# Appendix: Two-plane image potential and the apparent tunnelling barrier

The image potential between two metal planes lowers a tunnelling barrier by an amount that grows as the gap closes. This appendix derives that potential and then the apparent barrier obtained from the slope of $\ln I$ against gap width. For a mean barrier $\phi_0-\alpha/d$ the term in $1/d$ cancels in the slope. For the full image profile a definite part of it remains.

## 1. Premises and conventions

1. Tip and sample are perfect conductors with parallel plane faces at $z=0$ and $z=d$, with vacuum between them. The length $d$ is the distance between these electrostatic planes.
2. Both electrodes have the work function $\phi_0$, and the bias tends to zero. The gap then contains no field apart from that of the tunnelling electron and its induced charge.
3. The induced charge follows the electron statically. The electron has charge $-e$ and free mass $m$.
4. Energies are measured from the common Fermi level. The electron tunnels at this level with no transverse kinetic energy, through the barrier $\phi(z)=\phi_0+V(z)$, where $V$ is the image potential energy.
5. The current is $I=I_0\exp[-2\sqrt{2m}\,S(d)/\hbar]$, with $I_0$ independent of $d$ and
$$S(d)=\int_{\phi>0}\sqrt{\phi(z)}\;dz .$$

The apparent barrier is defined by
$$\phi_A=\frac{\hbar^2}{8m}\left(\frac{d\ln I}{dd}\right)^2 .$$
Premise 5 gives $d\ln I/dd=-2\sqrt{2m}\,S'(d)/\hbar$, and therefore
$$\phi_A=[S'(d)]^2. \tag{1}$$

Three abbreviations are used throughout:
$$C=\frac{e^2}{16\pi\varepsilon_0},\qquad x=\frac zd,\qquad \delta=\frac{C}{\phi_0 d}.$$

## 2. The image potential as an integral

Place a charge $q$ on the axis $\rho=0$ at height $z$. Its potential $\Phi(\rho,z')$ satisfies Poisson's equation and vanishes on both planes. With $\delta^{(2)}(\boldsymbol\rho)=(2\pi)^{-1}\int_0^\infty kJ_0(k\rho)\,dk$, write
$$\Phi(\rho,z')=\frac{q}{2\pi\varepsilon_0}\int_0^\infty kJ_0(k\rho)f_k(z')\,dk .$$
Each component then obeys
$$f_k''-k^2f_k=-\delta(z'-z),\qquad f_k(0)=f_k(d)=0 .$$

On either side of the charge the solution is a hyperbolic sine that vanishes on the nearer plane. Continuity at $z'=z$ and a jump of $-1$ in the derivative fix the amplitude:
$$f_k(z')=\frac{\sinh(kz_<)\,\sinh[k(d-z_>)]}{k\sinh(kd)},$$
where $z_<$ and $z_>$ are the smaller and the larger of $z$ and $z'$.

Without the planes the component would be $e^{-k|z'-z|}/(2k)$. Subtracting it leaves the potential of the induced charge. At the position of $q$ this is
$$\Phi_{\rm ind}=\frac{q}{2\pi\varepsilon_0}\int_0^\infty\left[\frac{\sinh(kz)\sinh[k(d-z)]}{\sinh(kd)}-\frac12\right]dk .$$

The induced potential is proportional to the charge that causes it. Building up the charge as $\lambda q$, with $\lambda$ running from 0 to 1, costs the interaction energy $q\Phi_{\rm ind}\int_0^1\lambda\,d\lambda=q\Phi_{\rm ind}/2$. The self-energy of the charge in free space depends on neither $z$ nor $d$ and is dropped. With $q^2=e^2$,
$$V(z)=\frac{e^2}{8\pi\varepsilon_0}\int_0^\infty\left[\frac{2\sinh(kz)\sinh[k(d-z)]}{\sinh(kd)}-1\right]dk. \tag{2}$$

## 3. Closed form

Written in exponentials, with $t=2kd$, the bracket in (2) becomes
$$\frac{2e^{-t}-e^{-xt}-e^{-(1-x)t}}{1-e^{-t}} .$$
Gauss's integral for the digamma function $\psi$ reads, for $x>0$,
$$\psi(x)+\gamma=\int_0^\infty\frac{e^{-t}-e^{-xt}}{1-e^{-t}}\,dt ,$$
where $\gamma$ is Euler's constant. Since $dk=dt/(2d)$, applying it at $x$ and at $1-x$ gives
$$\boxed{V(z)=\frac{e^2}{16\pi\varepsilon_0 d}\left[\psi\!\left(\frac zd\right)+\psi\!\left(1-\frac zd\right)+2\gamma\right]} \tag{3}$$
for $0<z<d$. It is convenient to write $V=-(C/d)\,g(x)$ with $g(x)=-[\psi(x)+\psi(1-x)+2\gamma]$.

**Behaviour near a plane.** Expand $1/(1-e^{-t})$ as a geometric series. The numerator $e^{-xt}+e^{-(1-x)t}-2e^{-t}$ is nonnegative, so integration term by term is allowed and yields
$$g(x)=\frac1x+\sum_{n=1}^{\infty}\frac{2x^2}{n(n^2-x^2)}=\frac1x+2\zeta(3)x^2+O(x^4). \tag{4}$$
The leading term gives $V\to-e^2/(16\pi\varepsilon_0z)$, the image energy at a single plane.

**Midpoint.** With $e^{-t}=w^2$, Gauss's integral at $x=1/2$ becomes
$$\psi(1/2)+\gamma=-2\int_0^1\frac{dw}{1+w}=-2\ln2 .$$
Hence $g(1/2)=4\ln2$ and
$$V(d/2)=-\frac{\alpha}{d},\qquad \alpha=\frac{e^2\ln2}{4\pi\varepsilon_0}=4C\ln2. \tag{5}$$

**Top of the barrier.** From $\psi''(x)=-2\sum_{n\ge0}(n+x)^{-3}<0$ it follows that $V$ is strictly concave. It is also symmetric about $d/2$, so its maximum lies there. The barrier top is $\phi_0-\alpha/d$, and it reaches the Fermi level at the collapse distance
$$d_c=\frac{\alpha}{\phi_0}. \tag{6}$$
A smaller work function therefore gives a collapse at a larger gap.

## 4. Apparent barrier for a mean barrier

Replace the profile by a rectangle of width $d$ and height
$$\bar\phi(d)=\phi_0-\frac{\alpha}{d},\qquad d>d_c,$$
with $\alpha$ independent of $d$. This is a further premise. The value of $\alpha$ in (5) sets the rectangle to the height of the barrier top, while the algebra below holds for any constant $\alpha>0$ with $d>\alpha/\phi_0$.

The exponent is now governed by $S=d\sqrt{\bar\phi}$. Because $d\bar\phi/dd=\alpha/d^2$,
$$S'=\sqrt{\bar\phi}+\frac{\alpha}{2d\sqrt{\bar\phi}} .$$
The first term is the attenuation by the barrier present at the gap $d$. The second arises because widening the gap also raises the barrier. To first order in $\alpha/(\phi_0d)$ they are
$$\sqrt{\bar\phi}\simeq\sqrt{\phi_0}\left(1-\frac{\alpha}{2\phi_0d}\right),\qquad \frac{\alpha}{2d\sqrt{\bar\phi}}\simeq\sqrt{\phi_0}\,\frac{\alpha}{2\phi_0d},$$
and the two corrections cancel in the sum.

The square can be found without expansion. Inserting $\alpha/d=\phi_0-\bar\phi$ gives $S'=(\phi_0+\bar\phi)/(2\sqrt{\bar\phi})$, so that
$$\phi_A=\frac{(\phi_0+\bar\phi)^2}{4\bar\phi}=\phi_0+\frac{(\phi_0-\bar\phi)^2}{4\bar\phi}. \tag{7}$$
In terms of the gap this reads
$$\boxed{\phi_A=\phi_0\left[1+\frac{\alpha^2}{4\phi_0d\,(\phi_0d-\alpha)}\right]=\phi_0\left[1+\frac{\alpha^2}{4\phi_0^2d^2}+O(d^{-3})\right]} \tag{8}$$

The barrier height differs from $\phi_0$ in order $1/d$, whereas the apparent barrier differs from it in order $1/d^2$. Equation (7) also gives the sign: $\phi_A>\phi_0$ at every finite $d>d_c$. As $d\to d_c$ the height $\bar\phi$ tends to zero and $\phi_A$ diverges.

## 5. Apparent barrier for the full profile

The rectangle keeps its full width $d$ down to the collapse. The profile (3) instead has classically allowed strips next to the planes, and these change the term in $1/d$.

Let $x_1<1/2$ be the turning point, where $\delta g(x_1)=1$. Then
$$S=d\sqrt{\phi_0}\int_{x_1}^{1-x_1}\sqrt{1-\delta g(x)}\;dx .$$
The integrand vanishes at both ends, so the motion of the limits adds nothing to the derivative. With $d\delta/dd=-\delta/d$,
$$\frac{S'}{\sqrt{\phi_0}}=\int_{x_1}^{1-x_1}w(\delta g(x))\,dx,\qquad w(y)=\frac{1-y/2}{\sqrt{1-y}}. \tag{9}$$
For small $y$ one has $w=1+y^2/8+O(y^3)$. The cancellation of Section 4 thus takes place at each fixed $x$ inside the barrier. The term of first order must come from the neighbourhood of the planes.

**Large gaps.** By symmetry,
$$\frac{S'}{\sqrt{\phi_0}}=1-2x_1+2\int_{x_1}^{1/2}\left[w(\delta g)-1\right]dx .$$
Since $xg(x)\to1$ as $x\to0$, the turning point is $x_1=\delta+o(\delta)$.

Split the remaining integral at a small fixed $x_*$. For $x>x_*$ the argument $y=\delta g$ is of order $\delta$, and this part is $O(\delta^2)$. For $x<x_*$ take $y$ as the variable:
$$|dx|=\frac{dy}{\delta|g'|}=\frac{\delta\,dy}{y^2}\,\frac{g^2}{|g'|} .$$
By (4) the factor $g^2/|g'|$ tends to 1 as $x\to0$, so it is as close to 1 as desired once $x_*$ is small enough. Letting first $\delta$ and then $x_*$ tend to zero, the integral divided by $\delta$ tends to
$$\int_0^1\frac{w(y)-1}{y^2}\,dy=\int_0^1\frac{dv}{(1+v)^2}=\frac12,$$
where $y=1-v^2$ was substituted. Collecting terms, $S'/\sqrt{\phi_0}=1-2\delta+\delta+o(\delta)=1-\delta+o(\delta)$, and (1) gives
$$\phi_A=\phi_0-\frac{e^2}{8\pi\varepsilon_0d}+o(1/d). \tag{10}$$

The two allowed strips remove $2\delta$ from the slope, and the steep flanks beside them return $\delta$. The constancy to first order in (8) is therefore a property of the mean barrier with constant $\alpha$ and full width $d$. With the full profile, a fraction $1/(2\ln2)$ of the lowering $\alpha/d$ of the barrier top remains in $\phi_A$.

**Approach to collapse.** As $d\to d_c$ from above, the region $\phi>0$ shrinks towards the midpoint. There $g''(1/2)=-2\psi''(1/2)=28\zeta(3)$, so
$$\phi\simeq\Delta-\frac{14\zeta(3)\,C}{d}\left(x-\frac12\right)^2,\qquad \Delta=\phi_0-\frac{\alpha}{d} .$$
In (9), $\sqrt{\phi_0}\,w=(\phi_0+\phi)/(2\sqrt\phi)$, whose numerator tends to $\phi_0$. The integral of $1/\sqrt\phi$ across an inverted parabola is $\pi$ divided by the square root of its quadratic coefficient, whatever the value of $\Delta>0$. With $C/d_c=\phi_0/(4\ln2)$,
$$\lim_{d\to d_c^+}\phi_A=\frac{\pi^2\ln2}{14\,\zeta(3)}\,\phi_0. \tag{11}$$
The factor is 0.407. Within premise 5 the full profile thus gives a finite apparent barrier at collapse, where the rectangle gives a divergence.

## 6. Illustration: model sodium electrodes

Tip and sample are model sodium electrodes with an assumed common work function $\phi_0=$ 2.7 eV. For comparison, a second model pair stands for a wiring metal, with an assumed work function of 4.5 eV.

Equation (5) gives $\alpha=$ 0.998 eV nm. By (6) the barrier of the model sodium pair collapses at $d_c=$ 0.370 nm, and that of the wiring-metal pair at 0.222 nm. The lower work function brings the earlier collapse on approach.

For three gaps of the model sodium pair, the table lists the barrier top, the apparent barrier (7) of the rectangle, and the apparent barrier of the full profile from (1) and (9).

| $d$ (nm) | $\phi_0-\alpha/d$ (eV) | $\phi_A$, mean barrier (eV) | $\phi_A$, full profile (eV) |
|---|---|---|---|
| 0.6 | 1.04 | 3.37 | 1.61 |
| 0.8 | 1.45 | 2.97 | 1.85 |
| 1.2 | 1.87 | 2.79 | 2.12 |

As the gap narrows from 1.2 to 0.6 nm, the barrier top falls by 0.832 eV. The apparent barrier of the rectangle rises by 0.575 eV over the same range, and that of the full profile falls by 0.510 eV.

At $d=$ 0.6 nm the mean-barrier value exceeds the work function by 24.7 percent for the model sodium pair and by 5.42 percent for the wiring-metal pair. The quadratic term in (8) carries $1/\phi_0^2$, and the denominator $\phi_0d-\alpha$ shrinks towards collapse; both make the departure from constancy larger for the lower work function.

Does the apparent barrier follow the barrier top as the gap closes? For the model sodium pair, with $\phi_0=$ 2.7 eV held fixed, the plot shows the barrier top, the mean-barrier result (7), the first-order law (10) without its remainder, and the three full-profile values of the table. On approach the mean-barrier curve rises above $\phi_0$, while the full-profile values fall with the barrier top but stay above it, close to the first-order law at the widest of the three gaps and further above it at the narrowest.

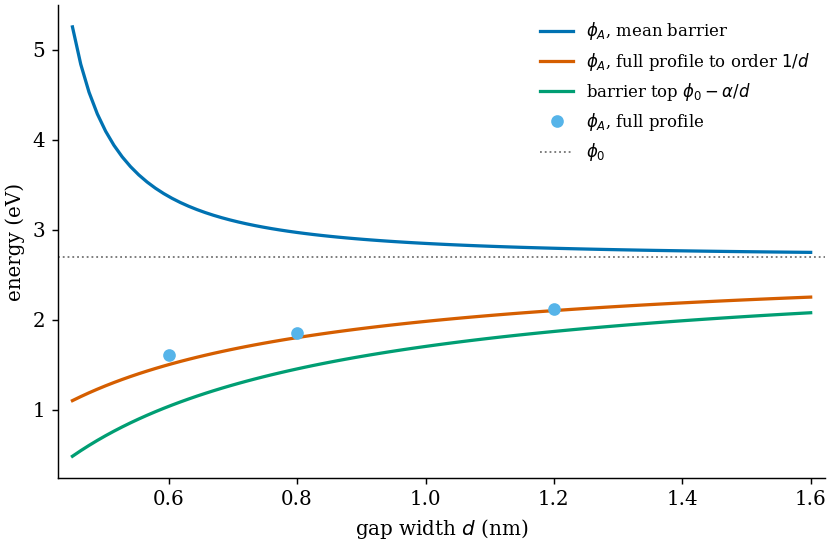

